# When does a constant boron flux start a boron-rich layer on silicon, and where does the $1/F^2$ law stop holding?

**Question**

I am modelling boron predeposition from very dilute B₂H₆. The gas delivers a constant flux $F$ of boron atoms to undoped silicon with diffusivity $D$. I want the time at which the surface reaches the solubility $C_s$, so that a boron-rich layer or precipitate can begin to form.

Dimensions suggest $DC_s^2/F^2$. What is the prefactor? The estimate also says that any flux, however small, saturates the surface in the end, and that a large flux does so arbitrarily fast. What changes if the silicon is a thin film, if the surface loses boron again, or if the supply takes time to come up? Where are the crossovers?

**Answer**

For a constant flux into a half-space, the onset time and the dose dissolved by then are

$$t_0=\frac{\pi DC_s^2}{4F^2},\qquad Q_0=Ft_0=\frac{\pi DC_s^2}{4F}.$$

Each of your three changes brings in one dimensionless group. A thin film turns the $F^{-2}$ law into $F^{-1}$, a slow linear rise of the supply turns it into $F^{-2/3}$, and surface loss creates a threshold flux below which there is no onset.

## Premises and dimensional analysis

Let the silicon fill $x>0$, and let $C(x,t)$ be the concentration of dissolved boron, with $C(x,0)=0$ and

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad -D\left.\frac{\partial C}{\partial x}\right|_{x=0}=J(t).$$

Here $J$ counts boron atoms entering the solid per unit area and time. The temperature, $D$ and $C_s$ are constant, and the surface is bare and does not move. The boron-rich phase appears, without a nucleation barrier, when $C(0,t)=C_s$. I call this time $t^*$ and reserve $t_0$ for its value in the basic problem, $J=F$ in a half-space.

Multiplying $C$, $C_s$ and $F$ by a common factor leaves the problem unchanged, so the number of atoms may be treated as a dimension beside length and time. The four quantities $t_0,F,D,C_s$ then form a single dimensionless group. The natural length and the scaled time are

$$\ell=\frac{DC_s}{F},\qquad \theta=\frac{Dt}{\ell^2}=\frac{F^2t}{DC_s^2}.$$

The length $\ell$ is the distance over which a concentration drop $C_s$ drives the flux $F$. Written in $x/\ell$, $\theta$ and $C/C_s$, the problem has no parameter left, so onset occurs at a fixed value of $\theta$. The same scaling works for a diffusivity $Dg(C/C_s)$ with a fixed positive function $g$: the prefactor then depends on $g$, but the power $F^{-2}$ is unchanged.

I keep $D$ constant and add the following features one at a time.

| Feature | Parameter | Group |
|---|---|---|
| Film on an impermeable base | thickness $L$ | $\lambda=L/\ell=FL/(DC_s)$ |
| First-order surface loss | loss velocity $v$ | $\beta=vC_s/F$ |
| Linear rise of the supply | rise time $\tau$ | $\rho=\tau/t_0$ |

## The prefactor

Take the Laplace transform in time, with variable $s$. The solution that decays into the solid is proportional to $e^{-x\sqrt{s/D}}$, and the flux condition gives $\tilde C(0,s)=\tilde J(s)/\sqrt{Ds}$. By the convolution theorem,

$$C(0,t)=\frac{1}{\sqrt{\pi D}}\int_0^t\frac{J(t')\,dt'}{\sqrt{t-t'}}.\tag{1}$$

For $J=F$ the profile is

$$C(x,t)=2F\sqrt{\frac tD}\;\operatorname{ierfc}\frac{x}{2\sqrt{Dt}},\qquad \operatorname{ierfc}a=\frac{e^{-a^2}}{\sqrt\pi}-a\operatorname{erfc}a.\tag{2}$$

Its slope, $-(F/D)\operatorname{erfc}(x/2\sqrt{Dt})$, is negative, so the surface saturates first. There

$$C(0,t)=2F\sqrt{\frac{t}{\pi D}}.$$

Setting this equal to $C_s$ gives $\theta=\pi/4$, which is the $t_0$ stated above. All the supplied boron is still dissolved, so $Q_0=Ft_0=(\pi/4)C_s\ell$. Halving the flux quadruples the onset time and doubles the onset dose.

For a process of duration $t_p$, the surface stays below solubility if

$$F<F_p=\frac{C_s}{2}\sqrt{\frac{\pi D}{t_p}}.\tag{3}$$

## Finite thickness

Let no boron cross the plane $x=L$.

**Thick film, $\lambda\gg1$.** The back face is represented by image sources at $x=\pm2nL$, with $n=1,2,\dots$ Adding their profiles (2) gives

$$\frac{C(0,t)}{C_s}=2\sqrt{\frac\theta\pi}\left[1+2\sqrt\pi\sum_{n\ge1}\operatorname{ierfc}\frac{n\lambda}{\sqrt\theta}\right].\tag{4}$$

For the leading correction, keep $n=1$ and evaluate it at $\theta=\pi/4$. With $\operatorname{ierfc}a\sim e^{-a^2}/(2\sqrt\pi a^2)$ at large $a$,

$$1-\frac{t^*}{t_0}\simeq4\sqrt\pi\operatorname{ierfc}\frac{2\lambda}{\sqrt\pi}\sim\frac{\pi}{2\lambda^2}e^{-4\lambda^2/\pi}.$$

The effect of the back face falls faster than any power of $1/\lambda$.

**Thin film, $\lambda\ll1$.** Split the solution into three parts: the mean $Ft/L$, the zero-mean parabola $(FL/D)[\tfrac12(1-x/L)^2-\tfrac16]$ that carries the flux, and decaying cosine modes that cancel the parabola at $t=0$. At the surface,

$$\frac{C(0,t)}{C_s}=\frac\theta\lambda+\lambda\left[\frac13-\frac{2}{\pi^2}\sum_{n\ge1}\frac{e^{-n^2\pi^2\theta/\lambda^2}}{n^2}\right].\tag{5}$$

Dropping the sum gives $\theta=\lambda-\lambda^2/3$ at onset. Putting this back into the first mode gives

$$t^*\simeq\frac{C_sL}{F}\left[1-\frac\lambda3+\frac{2\lambda}{\pi^2}e^{\pi^2/3-\pi^2/\lambda}\right].$$

The leading term is the time needed to fill the film uniformly to $C_s$. The first correction shortens it by $L^2/(3D)$, because the surface concentration exceeds the mean by $FL/(3D)$. The onset dose tends to $C_sL$, independent of the flux.

**Crossover.** The image terms in (4) are positive, and so is the bracket in (5) for $t>0$. Both $t_0$ and $C_sL/F$ are therefore upper bounds on $t^*$. They cross at $\lambda=\pi/4$, that is, at

$$F_L=\frac{\pi DC_s}{4L}.$$

Solving (5) at this point gives $t^*/t_0$ = 0.738.

## Surface loss

Return to the half-space and let boron leave at a rate proportional to its surface concentration, $J=F-vC(0,t)$. Then $\tilde C(0,s)=F/[s(v+\sqrt{Ds})]$, whose inverse is

$$C(0,t)=\frac Fv\left(1-e^{z^2}\operatorname{erfc}z\right),\qquad z=v\sqrt{\frac tD}.$$

The onset is determined by

$$\beta=1-e^{z^2}\operatorname{erfc}z,\qquad \frac{t^*}{t_0}=\frac{4z^2}{\pi\beta^2}.\tag{6}$$

The function $e^{z^2}\operatorname{erfc}z=(2/\sqrt\pi)\int_0^\infty e^{-y^2-2zy}\,dy$ falls monotonically from 1 to 0. Equation (6) thus has one root for $\beta<1$ and none for $\beta\ge1$. **There is no onset at or below the threshold flux $F_c=vC_s$**, because the surface concentration approaches $F/v$ from below.

**Weak loss, $\beta\ll1$.** With $w=2z/\sqrt\pi$, the series of (6) reads $\beta=w-\frac\pi4w^2+\frac\pi6w^3+\dots$ Its inverse is $w=\beta+\frac\pi4\beta^2+(\frac{\pi^2}{8}-\frac\pi6)\beta^3+\dots$, and $t^*/t_0=(w/\beta)^2$ becomes

$$\frac{t^*}{t_0}=1+\frac\pi2\beta+\left(\frac{5\pi^2}{16}-\frac\pi3\right)\beta^2+O(\beta^3).$$

**Near threshold, $\beta\to1$.** Now $z$ is large, and $1-\beta=(\sqrt\pi z)^{-1}[1-1/(2z^2)+\dots]$. Squaring and inverting gives

$$t^*=\frac{D}{v^2}\left[\frac{1}{\pi(1-\beta)^2}-1+O\big((1-\beta)^2\big)\right].$$

The onset time diverges as $(F-F_c)^{-2}$.

**Crossover.** Define it as the point where loss doubles the onset time. Equation (6) then gives $\beta_2$ = 0.355, so the crossover flux $F_v=F_c/\beta_2$ is 2.82 times the threshold.

## Finite rise time

Let $J=Ft/\tau$ for $t<\tau$ and $J=F$ afterwards, in a half-space without loss. Inserting this in (1) and using $C_s=2F\sqrt{t_0/(\pi D)}$ gives the onset condition

$$(t^*)^{3/2}-(t^*-\tau)^{3/2}=\tfrac32\,\tau\sqrt{t_0},\tag{7}$$

where the second term on the left is absent if $t^*\le\tau$.

**Fast rise, $\rho\ll1$.** Expand about $t_m=t^*-\tau/2$. The left side becomes $\frac32\tau\sqrt{t_m}\,[1-\tau^2/(96t_m^2)+\dots]$, so

$$\frac{t^*}{t_0}=1+\frac\rho2+\frac{\rho^2}{48}+O(\rho^4).$$

To first order, the clock starts halfway up the ramp.

**Slow rise.** If onset occurs during the ramp, (7) is solved by

$$t^*=\left(\tfrac94t_0\tau^2\right)^{1/3}=\left(\frac{9\pi DC_s^2\tau^2}{16F^2}\right)^{1/3}.$$

The supply enters through its slope $F/\tau$, and at fixed $\tau$ the onset time falls as $F^{-2/3}$.

**Crossover.** The slow-rise solution satisfies $t^*\le\tau$ when $\rho\ge9/4$. This corresponds to fluxes at or above

$$F_\tau=\frac{3C_s}{4}\sqrt{\frac{\pi D}{\tau}}.$$

## The limits in terms of $F$, $C_s$ and $D$

The definitions of the three groups show which regime each parameter selects.

- **Large $F$ or small $C_s$.** Here $\lambda$ grows and $\beta$ shrinks, so the thickness and loss corrections vanish. The group $\rho$ grows, and a ramp gives $t^*\propto(C_s/F)^{2/3}$.
- **Small $F$ or large $C_s$.** The ramp correction vanishes. A film gives $t^*\propto C_s/F$, while a half-space with loss reaches its threshold.
- **Large $D$.** In a film, $t^*$ tends to $C_sL/F$. In a half-space with loss, $t^*$ stays proportional to $D$, since $\beta$ does not contain $D$.
- **Small $D$.** The back face drops out, and a ramp changes $t^*\propto D$ into $t^*\propto D^{1/3}$.

All three corrections to the $F^{-2}$ law are small when $\max(F_L,F_v)\ll F\ll F_\tau$.

## Short and long times after onset

In the basic problem, suppose that the new phase holds the surface at $C_s$, that the supply stays at $F$, and that the phase stores whatever does not dissolve. The inverse of (1) follows from $\tilde J=\sqrt{Ds}\,\tilde C(0,s)$:

$$J(t)=\sqrt{\frac D\pi}\int_0^t\frac{\partial_{t'}C(0,t')}{\sqrt{t-t'}}\,dt'.$$

The derivative is $F/\sqrt{\pi Dt'}$ before $t_0$ and zero afterwards. For $t>t_0$, therefore,

$$J=\frac{2F}{\pi}\arcsin\sqrt{\frac{t_0}{t}}.$$

With $u=t/t_0-1$, the surplus flux is $F-J=(2F/\pi)\arctan\sqrt u$. Integration gives the boron stored per unit area,

$$S=\frac{2Q_0}{\pi}\left[(1+u)\arctan\sqrt u-\sqrt u\right].\tag{8}$$

Expanding (8) for small and for large $u$, with $Q=Ft-S$ the dissolved dose,

$$S\simeq\frac{4Q_0}{3\pi}u^{3/2}\left(1-\frac u5\right)\quad(u\ll1),$$

$$Q\simeq2C_s\sqrt{\frac{Dt}{\pi}}\left(1-\frac{t_0}{6t}\right)\quad(t\gg t_0).$$

The layer starts with zero growth rate, and at long times the leading term of the dissolved dose no longer depends on $F$. The crossover is at $t=2t_0$, where the supply divides equally between silicon and layer and $S=(1-2/\pi)Q_0$.

## Numbers for dilute B₂H₆

Take a B₂H₆ mole fraction of 10⁻⁶ at a total pressure of 200 Pa, so that the partial pressure at the surface is $p$ = 2.00 × 10⁻⁴ Pa. Treat the gas there as Maxwellian at $T$ = 1273 K, with molecular mass $m$ = 27.67 amu. Let each impinging molecule deliver both boron atoms with an assumed constant probability $\eta$ = 0.001. The Hertz–Knudsen formula gives

$$F=\frac{2\eta p}{\sqrt{2\pi mk_BT}}.$$

Also assume $D$ = 10⁻¹⁴ cm²/s and $C_s$ = 2 × 10²⁰ cm⁻³. The results belong to this model system:

- flux $F$ = 5.62 × 10¹¹ cm⁻² s⁻¹ and length $\ell$ = 35.6 nm;
- onset time $t_0$ = 996 s and onset dose $Q_0$ = 5.59 × 10¹⁴ cm⁻²;
- stored boron $S$ = 2.03 × 10¹⁴ cm⁻² at $t=2t_0$.

By (3), a process lasting 1800 s stays free of the layer for $p$ below 1.49 × 10⁻⁴ Pa.

For the three extensions, assume $L$ = 50 nm, $v$ = 5 × 10⁻¹⁰ cm/s and $\tau$ = 60 s. The groups are then $\lambda$ = 1.40, $\beta$ = 0.178 and $\rho$ = 0.0602, and the characteristic fluxes are as follows.

| Condition | Symbol | Flux (cm⁻² s⁻¹) |
|---|---|---|
| Loss threshold | $F_c$ | 1.00 × 10¹¹ |
| Loss doubles the onset time | $F_v$ | 2.82 × 10¹¹ |
| Film crossover | $F_L$ | 3.14 × 10¹¹ |
| Onset at the end of the ramp | $F_\tau$ | 3.43 × 10¹² |

Solving (4) or (5) for the film, (6) for the loss and (7) for the ramp, each feature by itself, gives these onset times.

| $p$ (Pa) | $t_0$ (s) | Film (s) | Loss (s) | Ramp (s) |
|---|---|---|---|---|
| 2.00 × 10⁻⁵ | 9.96 × 10⁴ | 1.70 × 10⁴ | no onset | 9.97 × 10⁴ |
| 4.00 × 10⁻⁵ | 2.49 × 10⁴ | 8070 | 1.02 × 10⁶ | 2.49 × 10⁴ |
| 2.00 × 10⁻⁴ | 996 | 959 | 1360 | 1030 |
| 0.00200 | 9.96 | 9.96 | 10.2 | 43.2 |

The third row is the reference supply, which lies above $F_v$ and $F_L$ and below $F_\tau$. There the film advances the onset by 3.7 %, the ramp delays it by 3.0 %, and the loss, the largest of the three effects, delays it by 36 %. In the last row the onset falls within the ramp. In the first row the flux is below $F_c$: the loss-free film saturates after 0.17 of the half-space time, while the surface of the half-space with loss levels off at 0.56 of the solubility.

Compared with the half-space time $t_0$ at the same flux, the onset comes earlier in the film and later with loss or a ramp, as the plot of $t^*/t_0$ against $F$ shows for each feature by itself, with $L$ = 50 nm, $v$ = 5 × 10⁻¹⁰ cm/s, $\tau$ = 60 s and the same $D$ and $C_s$. The film and loss curves leave the $F^{-2}$ law at low flux, the latter rising steeply towards the threshold $F_c$ just beyond the left edge, while the ramp curve leaves it at high flux. All three lie near unity only in a narrow range between $F_L$ and $F_\tau$.

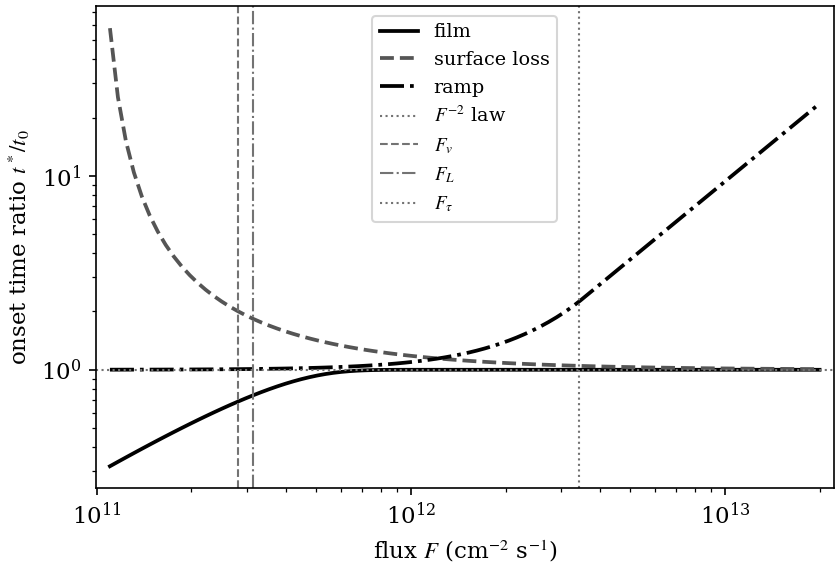

